# Reading energy per hole strength: three core holes in N₂

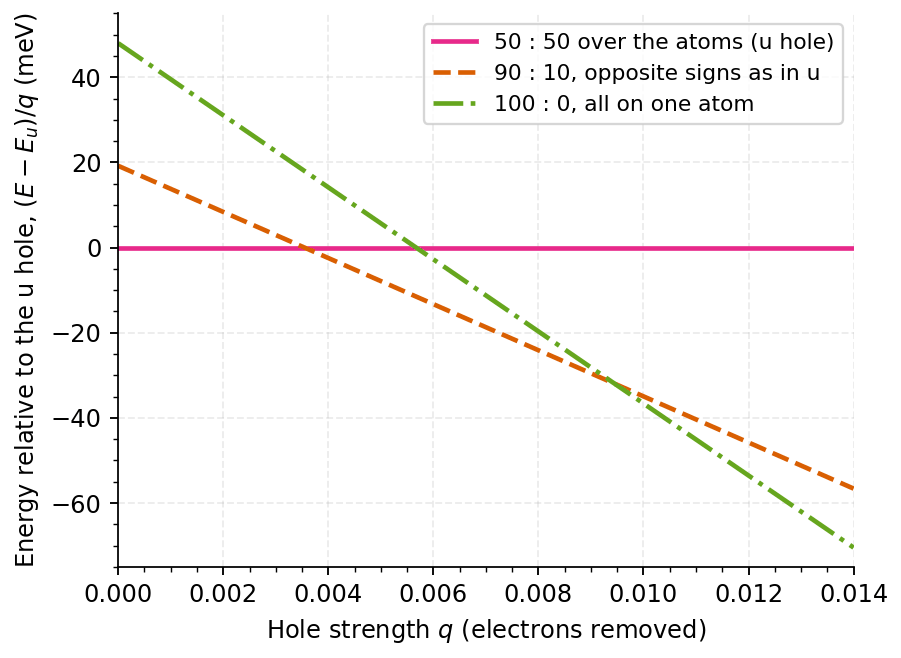

Each line is a way to share a weak N 1s hole between the two atoms, in a second-order Hartree–Fock model with fixed nuclei. The hole strength $q$ is a fraction of an electron; the real ion, $q=1$, lies far to the right.

**1. Read the left edge as a price.** Before the other electrons relax, the energy is linear in $q$, so dividing by $q$ turns it into an intercept. It is the cost per unit hole of departing from the u orbital. The orange line pays about 40% of what the green one pays.

**2. Read the slope as a return.** Relaxation is quadratic in $q$, so here it becomes a straight descent. Green falls from 48 to about −70 meV over 0.014, a slope of −8.4 eV. This is the extra relaxation gained by placing the hole on one atom. Orange earns 64% of it, because the gain follows the square of the imbalance between the atoms: $(0.9-0.1)^2$.

**3. Follow the lowest line.**

- **50 : 50** is best at the left, where the price decides.
- **90 : 10** is best in the middle: 64% of the return for 40% of the price.
- **100 : 0** is best at the right, from the point where green passes below orange. Read that $q$ off the axis.

**4. Find the onset between the drawn options.** Let $d$ be the imbalance, $P$ green's intercept and $S$ the size of its slope. The price is $P(1-\sqrt{1-d^2})\approx Pd^2/2$ for small $d$, while the return is $qSd^2$. The u hole therefore gives way at $q=P/2S$, exactly half the $q$ at which green meets magenta. Halve that reading and you get about 0.0028, to the left of every crossing drawn. Localization starts there as a slight imbalance and grows continuously with $q$; the sharp changes of winner come from comparing only three splits.